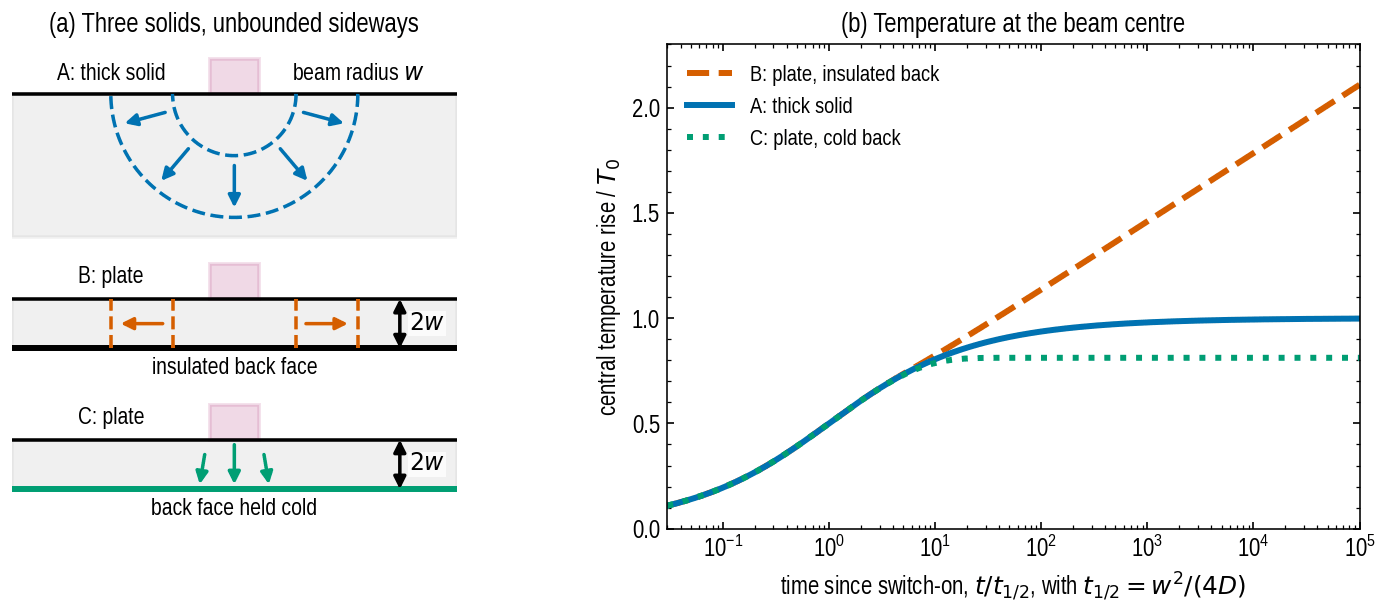

**Problem.** A fixed Gaussian beam of constant absorbed power $P$ is switched on at $t=0$. Its intensity falls to $1/e$ of the peak at radius $w$. The curves are solutions of the heat equation with constant conductivity $k$ and diffusivity $D$, absorption at the surface itself and no loss through the front face. $T_0=P/(2\sqrt{\pi}\,k w)$ is the final central rise of solid A.

1. In which of the three solids does the total stored heat grow without limit? Is that the same set in which the central temperature grows without limit?
2. Find the criterion that decides whether a steady central temperature exists, and test it against the late slope of curve B.
3. Solid C settles sooner than A, and lower. Express its plateau as a cutoff in time.
4. Plate B is made ten times thicker. Does it acquire a steady state?

**Solution.**

**1. Stored heat.** Neither A nor B has an outlet. The front is insulated, and the heat only moves farther into an unbounded body, so both store $Pt$, for ever. Yet in panel (b) the blue curve levels off and the orange one does not. A steady temperature under the beam therefore does not require that heat leave the solid. Only C has a sink, and only there does the stored heat stay finite.

**2. The criterion.** Treat the beam as a succession of short heat pulses. The central temperature is the sum of what remains at the centre from every earlier pulse, so a steady value exists if the contributions of old pulses have a finite sum.

Panel (a) shows how fast a pulse is diluted. In A and B the outer dashed front has twice the radius of the inner one, and diffusion needs four times as long to reach it. In A the heated volume has meanwhile grown eightfold, in B only fourfold, because the plate offers no further depth. For a pulse of age $\tau$, the remnant at the centre thus falls as

$$\text{A: }\tau^{-3/2},\qquad \text{B: }\tau^{-1}.$$

The first has a finite integral to infinite age, the second a logarithmic one. This is the distinction between a random walk in three dimensions, which may never return, and one in two, which always does.

The coefficient for B follows from the same picture. Heat $P\,d\tau$, spread through the thickness $L$ and over an effective area $4\pi D\tau$, leaves a central rise $P\,d\tau/(4\pi k L\tau)$. Summing over ages gives a late growth of

$$\frac{1}{T_0}\frac{dT}{d\ln t}=\frac{w}{2\sqrt{\pi}\,L}=\frac{1}{4\sqrt{\pi}}=0.141\qquad(L=2w),$$

or $0.141\times 2.303=0.325$ per decade. Now read the orange line at $10^3$ and at $10^5$ and halve the difference: the result is about one third, as predicted. The beam radius has dropped out of the absolute slope, $P/(4\pi kL)$ per unit of $\ln t$. It affects only the height of the line.

For A, the pulses still missing at time $t$ amount to $(2/\pi)\sqrt{t_{1/2}/t}$ of $T_0$. At $t=100\,t_{1/2}$ this is 0.064, the small gap between the blue curve and 1.0 at that abscissa.

The criterion has a practical side. In B the heating *rate* falls as $1/t$ and tends to zero, so a test that declares a steady state once $dT/dt$ is below some threshold will eventually be passed by a solution that has no steady state. Comparing the rises over successive decades of time exposes it.

**3. The cold back as a cutoff.** In C an old pulse is not merely diluted but drained. The slowest depth profile that vanishes at the back and has zero slope at the front decays as $\exp[-\pi^2D\tau/(4L^2)]$. With $L=2w$ its time constant is

$$\frac{16w^2}{\pi^2D}=\frac{64}{\pi^2}\,t_{1/2}\approx 6.5\,t_{1/2}.$$

Pulses much older than this contribute almost nothing, and the sum converges exponentially.

To turn the plateau into a time, extend the flat part of the teal curve to the left until it meets the blue one. The crossing lies close to $10\,t_{1/2}$. The final temperature of C is therefore what the thick solid would show if it remembered only about the last ten half-rise times. The same region of the axis is where the three curves separate, B upwards and C downwards: the back face begins to matter there, and its boundary condition decides whether old heat is returned or removed.

**4. The thicker plate.** No. With $L=20w$ the late slope drops tenfold, to about 0.03 $T_0$ per decade, but it is not zero. The time at which the back face is felt scales as $L^2$, so the separation from the blue curve moves from about $10\,t_{1/2}$ to about $10^3\,t_{1/2}$. Until then the plate follows A; afterwards it leaves A on a gentler logarithmic climb.

At any finite thickness, an insulated plate unbounded sideways ends up two-dimensional. The steady state of A exists because its depth is taken to infinity before the time is. In a real thick sample with an insulated back, the blue plateau is a long intermediate stage, and what follows it is set by the edges and by whatever heat the surfaces lose.